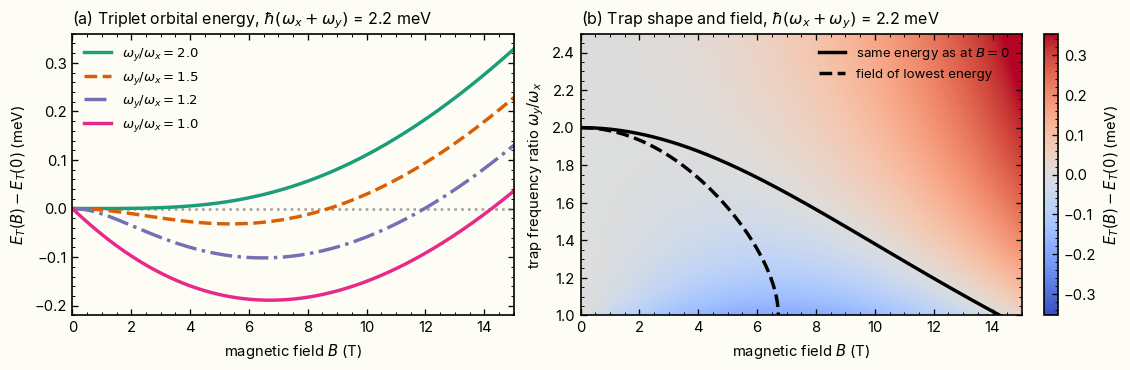

**Exercise**

Two electrons in a planar harmonic trap form a spin triplet, one in each of the two lowest orbitals. You want to use this level as a steady reference while a perpendicular magnetic field $B$ is swept upward from zero. Choosing the $m_s=0$ component removes the spin Zeeman shift, so only the orbital energy $E_T$ matters. It must stay within $\pm0.035$ meV of its zero-field value throughout the sweep.

The curves are exact for electrons with the free-electron mass and no mutual repulsion. The sum of the two trap quanta is fixed; the shape, $\omega_y/\omega_x$, is yours to choose.

1. Which of the four traps in panel (a) allows the longest sweep, and up to what field?
2. Suppose the shape can be tuned continuously. Starting from your choice, how much further could the sweep be extended by fine tuning? Which setting would you use if the shape can be set only to within $\pm0.02$?
3. Explain the winning curve's shape through the trap's two normal modes.

**Solution**

**1. Choosing the trap.** Draw horizontal lines at $+0.035$ and $-0.035$ meV in panel (a), and follow each curve from the left until it first leaves the strip.

The magenta and blue curves leave through the bottom, both by about 2 T. The teal curve leaves through the top near 7 T. The orange curve dips, stays just inside the strip, climbs back through zero and leaves through the top at about 10 T. The choice is $\omega_y/\omega_x=1.5$.

The teal trap is the flattest near zero field, but the orange one uses both halves of the tolerance: its early fall offsets part of the later rise.

**2. Fine tuning.** A lower ratio delays the final rise but deepens the dip. The orange minimum is near $-0.03$ meV, leaving about $0.005$ meV to spare. Between ratios 1.5 and 1.2 the minimum deepens by about $0.07$ meV, so linear interpolation allows a change of

$$\frac{0.005}{0.07}\times0.3\approx0.02,$$

to a ratio of about 1.48.

For the gain in field, use the solid curve in panel (b). Between the same two ratios, the field at which the energy regains its zero-field value moves by about 3.3 T. If the upper exit from the strip moves at the same rate, the gain is

$$\frac{0.02}{0.3}\times3.3\ \text{T}\approx0.2\ \text{T}.$$

The risk is much larger than this gain. Slightly below 1.48, the dip breaks through the lower limit, and the sweep ends close to the field that the dashed curve in (b) gives for that ratio. The usable range then drops to roughly half. An error toward higher ratios costs only a few tenths of a tesla.

With a shape uncertainty of $\pm0.02$, set the ratio slightly above 1.5, for example 1.52. The whole uncertainty interval then lies on the safe side of the estimated limit.

**3. Why the curve dips and returns.** Let $\Omega_1$ and $\Omega_2$ be the normal-mode frequencies in the field, and $\omega_c=eB/m$ the cyclotron frequency. Two electrons in the lowest two orbitals have

$$E_T=\hbar\left[\tfrac32(\Omega_1+\Omega_2)-\tfrac12|\Omega_1-\Omega_2|\right],$$

$$(\Omega_1\pm\Omega_2)^2=(\omega_x\pm\omega_y)^2+\omega_c^2 .$$

The field increases both the sum and the difference of the mode frequencies. The sum raises $E_T$; the difference lowers it, because the second electron occupies one quantum of the softer mode.

The two effects change character at different fields. For the orange trap,

$$\hbar|\omega_x-\omega_y|=2.2\times\frac{0.5}{2.5}=0.44\ \text{meV}.$$

Since $\hbar\omega_c$ grows by $0.116$ meV per tesla, it reaches this value near 3.8 T. Around there the lowering term passes from quadratic toward linear growth. The corresponding scale for the sum is 2.2 meV, reached only near 19 T, so the raising term is still steepening across the whole plot. It first matches the slope of the lowering term, which makes the minimum, and then overtakes it.

At ratio 2 the two quadratic terms cancel exactly. That removes the initial curvature, but also the dip that gives the orange trap its longer range.